\section*{Wet-to-dry pressure-drop ratio below loading: limits and scaling}

\subsection*{Premises and the two balances}

I want the factor by which irrigation raises the gas pressure drop of a packed scrubber. The liquid has viscosity $\mu_L$, density $\rho_L$ and superficial velocity $u_L$. The packing has area $a$ per bed volume and dry void fraction $e$. The gas rises with superficial velocity $u_g$ and density $\rho_G$. Superficial means volume flow per empty column cross-section. Holdup $h$ is liquid volume per bed volume.

My premises for the liquid are vertical, fully wetted sheets, flat laminar films, no slip at the wall and no film inertia. Below loading I also set the stress on the free surface to zero; I restore it later. With $Y$ the distance from the wall and $\delta$ the film thickness, the shear stress carries the weight of the liquid outside $Y$:
\begin{equation}
\mu_L\frac{dw}{dY}=\rho_L g(\delta-Y),\qquad
\int_0^\delta w\,dY=\frac{\rho_L g\,\delta^3}{3\mu_L}.
\end{equation}
The wetted perimeter per column cross-section is $a$, so $u_L$ is $a$ times this integral. Putting $\delta=h/a$ gives
\begin{equation}
h=\left(\frac{3\mu_L a^2u_L}{\rho_L g}\right)^{1/3}.
\label{eq:h}
\end{equation}

For the gas I take a wall stress $\tau=f\rho_Gv^2/2$ with constant $f$, which is the inertial drag law. Here $v=u_g/\varepsilon$ is the gas speed relative to the packing and $\varepsilon$ is the open fraction. I leave out the gas weight. The pressure force on the gas balances the drag on the area $a$:
\begin{equation}
\varepsilon P=a\tau
\quad\Longrightarrow\quad
P=\frac{f a\rho_G u_g^2}{2\varepsilon^3},
\label{eq:gas}
\end{equation}
where $P$ is the pressure drop per height. Dry, $\varepsilon=e$; wet, $\varepsilon=e-h$. With $f$, $a$, $\rho_G$ and $u_g$ the same in both states,
\begin{equation}
R_0=\frac{P_{\rm wet}}{P_{\rm dry}}=(1-x)^{-3},\qquad x=\frac{h}{e}.
\label{eq:R}
\end{equation}
One power of $\varepsilon$ comes from the force balance and two come from the squared gas speed. I call $x$ the filling: it is the share of the dry void that the liquid occupies.

\subsection*{What dimensional analysis fixes}

Without film inertia, density enters through the weight per volume $\rho_L g$. A flat film knows the packing through the flow per width $u_L/a$. I therefore have four quantities, $\delta$, $\mu_L$, $\rho_Lg$ and $u_L/a$, in three independent dimensions. They form one group, which must be a constant:
\begin{equation}
\frac{\rho_L g\,\delta^3}{\mu_L u_L/a}=C.
\end{equation}
This fixes the cube root, and $h=a\delta$ then fixes the power $2/3$ of $a$. The integral of the velocity profile supplies $C=3$.

The ratio $R_0$ depends on six liquid and packing quantities through $x$ alone:
\begin{equation}
x^3=\frac{3\mu_La^2u_L}{\rho_Lg\,e^3}.
\label{eq:x}
\end{equation}
The gas quantities cancel from $R_0$. They return through a second number when the gas pulls on the film.

\subsection*{Small filling}

Expanding (\ref{eq:R}) gives
\begin{equation}
R_0=1+3x+6x^2+O(x^3).
\label{eq:small}
\end{equation}
The second correction is $2x$ times the first, so these two terms become equal at $x=1/2$. The linear law therefore requires $x\ll1/2$.

The leading excess $R_0-1=3x$ grows as $u_L^{1/3}$. Its slope with respect to $u_L$ diverges as $u_L^{-2/3}$ when the load goes to zero. Cutting the load by a factor of eight halves the leading excess. Doubling $a$ at fixed $e$ multiplies it by $2^{2/3}$.

\subsection*{Each parameter in turn}

Let $p$ be any one of the six parameters, with the others held fixed. I write $x=(p/p_*)^q$, where $p_*$ is the value at which the formula would fill the void. From (\ref{eq:x}), $q=1/3$ for $\mu_L$ and $u_L$, $q=2/3$ for $a$, $q=-1/3$ for $\rho_L$ and $g$, and $q=-1$ for $e$.

On the side where $x$ is small, (\ref{eq:small}) gives
\begin{equation}
R_0-1=3\left(\frac{p}{p_*}\right)^q\left[1+2\left(\frac{p}{p_*}\right)^q+\ldots\right].
\end{equation}
This is the small regime of $\mu_L$, $u_L$ and $a$, and the large regime of $\rho_L$ and $g$. The void fraction is different, because it cannot exceed one. With solid fraction $\sigma=1-e$ tending to zero at fixed $h$,
\begin{equation}
R_0=(1-h)^{-3}\left[1+\frac{3h\sigma}{1-h}+O(\sigma^2)\right].
\label{eq:eone}
\end{equation}
Even a packing of vanishing solid volume keeps a ratio above one.

On the other side I set $p=p_*(1-\nu)$, with $\nu>0$ for positive $q$ and $\nu<0$ for negative $q$. Then
\begin{equation}
1-x=q\nu\left[1+\frac{1-q}{2}\nu+O(\nu^2)\right],
\end{equation}
and therefore
\begin{equation}
R_0=\frac{1}{(q\nu)^3}\left[1-\frac{3(1-q)}{2}\nu+O(\nu^2)\right].
\label{eq:close}
\end{equation}
This covers large $\mu_L$, $u_L$ and $a$, and small $\rho_L$, $g$ and $e$. The divergence is cubic in each case. It is a limit of the formula with $u_g\to0$ taken first; the gas-drag section shows why that order matters.

For the crossover between the flat and the steep regime I use the local exponent
\begin{equation}
\frac{d\ln R_0}{d\ln p}=\frac{3qx}{1-x}.
\label{eq:exp}
\end{equation}
Its magnitude reaches one at $x_c=1/(1+3|q|)$. Beyond that filling, a relative change in $p$ produces a larger relative change in the ratio.

\begin{center}
\begin{tabular}{lccc}
Parameter & $q$ & $x_c$ & $R_0$ at $x_c$\\ \hline
$\mu_L$, $u_L$ & $1/3$ & $1/2$ & $8$\\
$\rho_L$, $g$ & $-1/3$ & $1/2$ & $8$\\
$a$ & $2/3$ & $1/3$ & $27/8$\\
$e$ & $-1$ & $1/4$ & $64/27$
\end{tabular}
\end{center}

The void fraction reaches its steep regime at the smallest filling. Another useful marker is the doubling of the pressure drop, at $x=1-2^{-1/3}$.

\subsection*{Restoring the gas drag on the film}

The stress that slows the gas also holds back the liquid, and the pressure gradient opposes the liquid weight. For a steady countercurrent film,
\begin{equation}
\mu_L\frac{dw}{dY}=(\rho_Lg-P)(\delta-Y)-\tau,
\qquad \tau=\frac{P(e-h)}{a}.
\end{equation}
I now write $y=h/e$ for the actual filling and keep $x$ for the gravity value (\ref{eq:x}). The second number is the dry gradient measured in liquid weight,
\begin{equation}
\Pi=\frac{P_{\rm dry}}{\rho_Lg}
=\frac{fa\rho_Gu_g^2}{2e^3\rho_Lg},
\qquad \frac{P}{\rho_Lg}=\frac{\Pi}{(1-y)^3}.
\end{equation}
Integrating the profile twice and collecting terms gives
\begin{equation}
x^3=y^3-\frac{\Pi\,y^2(3-y)}{2(1-y)^3}.
\label{eq:full}
\end{equation}
At $\Pi=0$ this returns $y=x$. Differentiating at that point gives
\begin{equation}
\left.\frac{dy}{d\Pi}\right|_{\Pi=0}=\frac{3-x}{6(1-x)^3},
\end{equation}
so the ratio $R=(1-y)^{-3}$ becomes
\begin{equation}
R=R_0\left[1+\frac{3-x}{2(1-x)^4}\Pi+O(\Pi^2)\right].
\label{eq:shear}
\end{equation}
The correction is positive and grows as $u_g^2$, as $\rho_G$ and as $f$. These are the small regimes of the three gas parameters.

As $x\to1$ the relative correction tends to $\Pi/(1-x)^4$. It reaches one at $1-x=\Pi^{1/4}$. The closure law (\ref{eq:close}) therefore needs $1-x\gg\Pi^{1/4}$ as well as $1-x\ll1$.

The opposite corner, $x\to0$, is also delicate. For small $y$, (\ref{eq:full}) reduces to $y^3-\frac32\Pi y^2=x^3$, with the two limits
\begin{equation}
y=x+\frac{\Pi}{2}+\frac{\Pi^2}{4x}+\ldots\quad(\Pi\ll x),
\label{eq:grav}
\end{equation}
\begin{equation}
y=\frac{3\Pi}{2}+\frac{4x^3}{9\Pi^2}+\ldots\quad(x\ll\Pi\ll1).
\label{eq:held}
\end{equation}
In the first limit gravity sets the film thickness. In the second the gas drag sets it, and the liquid load enters as a correction. The leading terms meet at $\Pi=2x/3$. Hence the zero-load limit at fixed gas speed leaves the gravity regime, even though $x$ itself becomes small.

\subsection*{Surface stall and the upper gas limit}

A sharper marker of loading is the point where the free surface stops descending. Setting $w(\delta)=0$ in the drag-affected film gives $P/(\rho_Lg)=y/(2-y)$. With (\ref{eq:full}) this becomes
\begin{equation}
x^3=\frac{y^3(1-y)}{2(2-y)},\qquad
\Pi_s=\frac{y(1-y)^3}{2-y}.
\label{eq:stall}
\end{equation}
For small filling the relevant root is $y=4^{1/3}x$, and $\Pi_s=2^{-1/3}x$. Stall thus has the same scaling as the crossing $\Pi=2x/3$.

For the large-$u_g$ end I solve (\ref{eq:full}) for the gas number:
\begin{equation}
\Pi(y)=\frac{2(1-y)^3(y^3-x^3)}{y^2(3-y)}.
\label{eq:branch}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\frac{1}{y}\left(1+\frac{3x^3}{y^3-x^3}\right)-\frac{3}{1-y}+\frac{1}{3-y}.
\label{eq:flood}
\end{equation}
The first term falls as $y$ rises from $x$ to one, and so does the sum of the last two. The derivative runs from plus to minus infinity, so $\Pi(y)$ has one maximum, $\Pi_m$. Above it the model has no steady countercurrent film. As $x\to0$ the zero of (\ref{eq:flood}) satisfies $y^2-4y+1=0$, whose root below one is $y=2-\sqrt3$. This maximum stays finite as the load vanishes, while the stall value goes to zero as $u_L^{1/3}$.

\subsection*{Numbers for a caustic scrubber model}

My setting is 20 percent NaOH by mass on structured packing. I represent the solution by an assumed density of 1200 kg\,m$^{-3}$ and an assumed viscosity of 0.004 kg\,m$^{-1}$\,s$^{-1}$. The packing has an assumed area of 250 m$^{-1}$ and an assumed void fraction of 0.95. I set the load to 3 mm\,s$^{-1}$ and $g$ to 9.81 m\,s$^{-2}$. The results below belong to this model.

Equation (\ref{eq:h}) gives a holdup of 0.0576, a film 0.230 mm thick and a filling of 0.0606. The ratio is
\begin{equation}
R_0=1.206.
\end{equation}
The linear estimate $1+3x$ gives 1.182, and adding $6x^2$ gives 1.204. I repeat the calculation at a lower and a higher load:

\begin{center}
\begin{tabular}{cccc}
$u_L$ / mm\,s$^{-1}$ & $x$ & $R_0$ & $1+3x$\\ \hline
0.5 & 0.0334 & 1.107 & 1.100\\
3 & 0.0606 & 1.206 & 1.182\\
12 & 0.0963 & 1.355 & 1.289
\end{tabular}
\end{center}

At the middle load the local exponents from (\ref{eq:exp}) are 0.0645 for $\mu_L$ and $u_L$, 0.129 for $a$, and −0.194 for $e$. The model thus lies on the flat side of all the crossovers in the table of exponents. With the other parameters fixed, the pressure drop doubles at a load of 118 mm\,s$^{-1}$. The formal closure values are 13.5 m\,s$^{-1}$ for the load, 17.9 kg\,m$^{-1}$\,s$^{-1}$ for the viscosity and 1.67 × 10⁴ m$^{-1}$ for the area. They are scales in (\ref{eq:close}), found by extending the gravity-film formula.

For the gas I assume a density of 1.2 kg\,m$^{-3}$ and a drag coefficient $f=0.2$, and I set $u_g$ to 1 m\,s$^{-1}$. The dry gradient is 35.0 Pa\,m$^{-1}$, so $\Pi$ is 0.297 percent. The first-order term in (\ref{eq:shear}) raises the ratio by 0.561 percent. Solving (\ref{eq:full}) numerically gives $R=1.213$, against 1.213 from the first-order formula.

Keeping the load and raising the gas speed, I find these markers:

\begin{center}
\begin{tabular}{lc}
Marker & $u_g$ / m\,s$^{-1}$\\ \hline
Small-filling asymptotes meet, $\Pi=2x/3$ & 3.69\\
Film surface stalls, $\Pi=\Pi_s$ & 3.57\\
Steady film ends, $\Pi=\Pi_m$ & 5.06
\end{tabular}
\end{center}

The stall filling is 0.0980, and the filling at the upper limit is 0.274. Stall therefore comes first on the rising branch of (\ref{eq:branch}). The chosen gas speed lies below all three markers, and the gravity-film ratio (\ref{eq:R}) is the leading term there, with (\ref{eq:shear}) as its gas-drag correction.

The wet-to-dry ratio $R$ is plotted against the gas velocity $u_g$ at a fixed load of 3 mm\,s$^{-1}$, with the liquid properties, packing, gas density and drag coefficient of the scrubber model. The first-order formula follows the full film balance at low gas speed but lies visibly below it at surface stall. The full curve then steepens towards the end of the steady film at 5.06 m\,s$^{-1}$, just beyond the plotted range, while the gravity-film value $R_0$ stays constant.

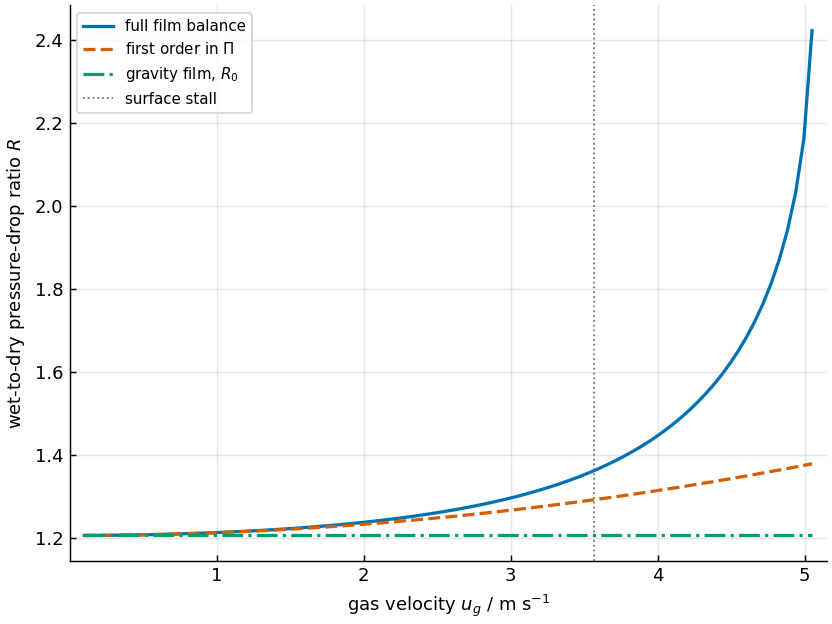

